**Question.** Counts from $n$ quadrats are independent and follow one negative binomial distribution with mean $\mu$ and clustering parameter $\alpha$. Derive the moment estimator of $\alpha$ from the sample mean $m$ and sample variance $s^2$, derive its large-sample variance, and evaluate the estimate and its standard error for a tally of light-scattering events on bare silicon.

**Solution**

## Premises and conventions

The counts $X_1,\dots,X_n$ are independent, with $0<\mu<\infty$ and $0<\alpha<\infty$ held fixed as $n\to\infty$. With $b=\mu/\alpha$, each count has the distribution

$$P(X=k)=\frac{\Gamma(\alpha+k)}{k!\,\Gamma(\alpha)}\,\frac{b^k}{(1+b)^{\alpha+k}},\qquad k=0,1,2,\dots$$

The sample statistics are

$$m=\frac1n\sum_{i=1}^n X_i,\qquad s^2=\frac1{n-1}\sum_{i=1}^n (X_i-m)^2 .$$

"Large-sample variance" means the variance of the limiting normal distribution of $\sqrt n(\hat\alpha-\alpha)$, divided by $n$. The standard error is its square root with the unknown parameters replaced by their estimates.

## Step 1. Cumulants of one count

The binomial series $\sum_k \Gamma(\alpha+k)\,y^k/[k!\,\Gamma(\alpha)]=(1-y)^{-\alpha}$, valid for $|y|<1$, is applied with $y=be^t/(1+b)$. This gives

$$E\,e^{tX}=(1+b)^{-\alpha}\left(1-\frac{be^t}{1+b}\right)^{-\alpha}=(1+b-be^t)^{-\alpha}.$$

The condition $be^t<1+b$ holds in a neighbourhood of $t=0$, so all moments are finite. The cumulant generating function is

$$K(t)=-\alpha\ln(1+b-be^t).$$

Define $w=be^t/(1+b-be^t)$. Then $K'=\alpha w$, and the quotient rule gives $w'=w+w^2=w(1+w)$. Repeated differentiation yields

$$K''=\alpha w(1+w),\qquad K'''=\alpha w(1+w)(1+2w),$$
$$K''''=\alpha w(1+w)(1+6w+6w^2).$$

The last line uses $(w+w^2)(1+2w)=w+3w^2+2w^3$, whose derivative with respect to $w$ is $1+6w+6w^2$. At $t=0$, $w=b$, so the cumulants are

$$\kappa_1=\alpha b=\mu,\qquad \kappa_2=\sigma^2=\alpha b(1+b),$$
$$\kappa_3=\kappa_2(1+2b),\qquad \kappa_4=\kappa_2(1+6b+6b^2).$$

## Step 2. The estimator

Since $b=\mu/\alpha$, the second cumulant reads

$$\sigma^2=\mu+\frac{\mu^2}{\alpha},\qquad\text{hence}\qquad \alpha=\frac{\mu^2}{\sigma^2-\mu}.$$

Replacing $\mu$ by $m$ and $\sigma^2$ by $s^2$ gives the moment estimator

$$\boxed{\hat\alpha=\frac{m^2}{s^2-m}}$$

It is positive when $m>0$ and $s^2>m$. By the law of large numbers $m\to\mu>0$ and $s^2-m\to\mu^2/\alpha>0$ in probability. The probability that either condition fails therefore tends to zero, and $\hat\alpha\to\alpha$ in probability.

## Step 3. Joint limit of the sample mean and variance

Let $Q=\frac1n\sum_i(X_i-\mu)^2$. Expanding the squares about $\mu$ gives

$$s^2=\frac{n}{n-1}\left[Q-(m-\mu)^2\right],$$

and therefore

$$\sqrt n\,(s^2-Q)=\frac{\sqrt n}{n-1}\,Q-\frac{n}{n-1}\,\frac{[\sqrt n(m-\mu)]^2}{\sqrt n}.$$

The first term tends to zero in probability because $Q\to\sigma^2$. The second does so because $\sqrt n(m-\mu)$ has a limiting distribution. Thus $s^2$ may be replaced by $Q$ in the limit.

The pair $(m,Q)$ is an average of the independent vectors $(X_i,(X_i-\mu)^2)$. Their second moments are finite, so the bivariate central limit theorem applies. The limiting covariance matrix of $\sqrt n\,(m-\mu,\;s^2-\sigma^2)$ has the entries

$$\operatorname{Var}(X)=\kappa_2,$$
$$\operatorname{Cov}\!\left(X,(X-\mu)^2\right)=E(X-\mu)^3=\kappa_3,$$
$$\operatorname{Var}\!\left((X-\mu)^2\right)=E(X-\mu)^4-\kappa_2^2=\kappa_4+2\kappa_2^2,$$

where the last equality uses $E(X-\mu)^4=\kappa_4+3\kappa_2^2$.

## Step 4. Linearisation of the estimator

Write $\hat\alpha=g(m,s^2)$ with $g(u,v)=u^2/(v-u)$. The partial derivatives are

$$g_u=\frac{2u}{v-u}+\frac{u^2}{(v-u)^2},\qquad g_v=-\frac{u^2}{(v-u)^2}.$$

At $u=\mu=\alpha b$ and $v=\sigma^2$, the difference is $v-u=\alpha b^2$. Hence

$$g_u=\frac2b+\frac1{b^2}=\frac{1+2b}{b^2},\qquad g_v=-\frac1{b^2}.$$

Since $g$ is differentiable at this point, the delta method shows that $\sqrt n(\hat\alpha-\alpha)$ has a normal limit with mean zero and variance

$$V=g_u^2\,\kappa_2+2g_ug_v\,\kappa_3+g_v^2\,(\kappa_4+2\kappa_2^2).$$

## Step 5. Evaluation of the variance

Inserting the derivatives and cumulants, and taking out $\kappa_2/b^4$, gives

$$V=\frac{\kappa_2}{b^4}\Big[(1+2b)^2-2(1+2b)^2+(1+6b+6b^2)+2\alpha b(1+b)\Big].$$

The first three terms in the bracket combine to

$$-(1+4b+4b^2)+(1+6b+6b^2)=2b(1+b).$$

The bracket is therefore $2b(1+b)(1+\alpha)$. With $\kappa_2=\alpha b(1+b)$,

$$V=\frac{2\alpha(\alpha+1)(1+b)^2}{b^2}=\frac{2\alpha(\alpha+1)(\mu+\alpha)^2}{\mu^2}.$$

Division by $n$ gives the large-sample variance

$$\boxed{\operatorname{Var}(\hat\alpha)\simeq\frac{2\alpha(\alpha+1)(\mu+\alpha)^2}{n\mu^2}}$$

## Step 6. The standard error

The variance formula is continuous in $\mu$ and $\alpha$, and both $m$ and $\hat\alpha$ are consistent. Substituting them changes the ratio of estimated to true large-sample variance by a factor that tends to one in probability. Therefore

$$\boxed{\operatorname{SE}(\hat\alpha)=\left(1+\frac{\hat\alpha}{m}\right)\sqrt{\frac{2\hat\alpha(\hat\alpha+1)}{n}}}$$

For fixed $\alpha$ and $n$, the corresponding factor $1+\alpha/\mu$ decreases towards one as $\mu$ increases. A low mean count thus enlarges the large-sample uncertainty in $\alpha$.

## Numerical illustration

A laser-scattering map of bare silicon is divided into $n=$ 2000 equal grid cells. The cell counts are taken to satisfy the premises above. The following tally is constructed for the exercise.

| Events in cell, $k$ | 0 | 1 | 2 | 3 | 4 | 5 |
|---|---:|---:|---:|---:|---:|---:|
| Number of cells, $f_k$ | 1677 | 262 | 49 | 9 | 2 | 1 |

The sums are $\sum_k kf_k=$ 400 and $\sum_k k^2f_k=$ 596. They give

$$m=\frac1n\sum_k kf_k=0.200,$$
$$s^2=\frac{\sum_k k^2f_k-nm^2}{n-1}=0.25813.$$

The excess of variance over mean is $s^2-m=$ 0.05813, which is positive. The estimate is

$$\hat\alpha=\frac{m^2}{s^2-m}=0.688.$$

The factor due to the finite mean is $1+\hat\alpha/m=$ 4.44, and the standard error is

$$\operatorname{SE}(\hat\alpha)=0.151.$$

The result is $\hat\alpha=$ 0.688 with a standard error of 0.151, or 22.0 percent of the estimate.

The plot below shows the large-sample standard error against the mean count $\mu$, with $\alpha$ held at the estimate 0.688 and $n$ at 2000. It falls steeply at low means and levels off towards 0.0341. The tally, at a mean of 0.200, lies on the steep part, well above this limit.

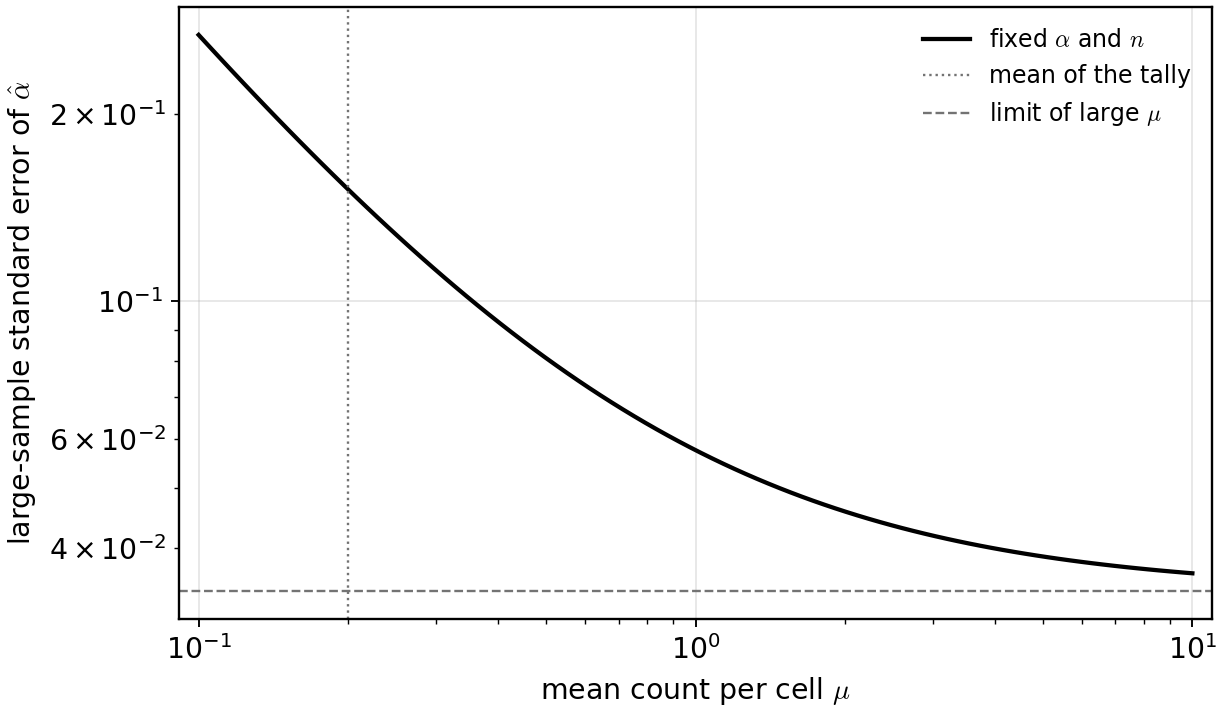

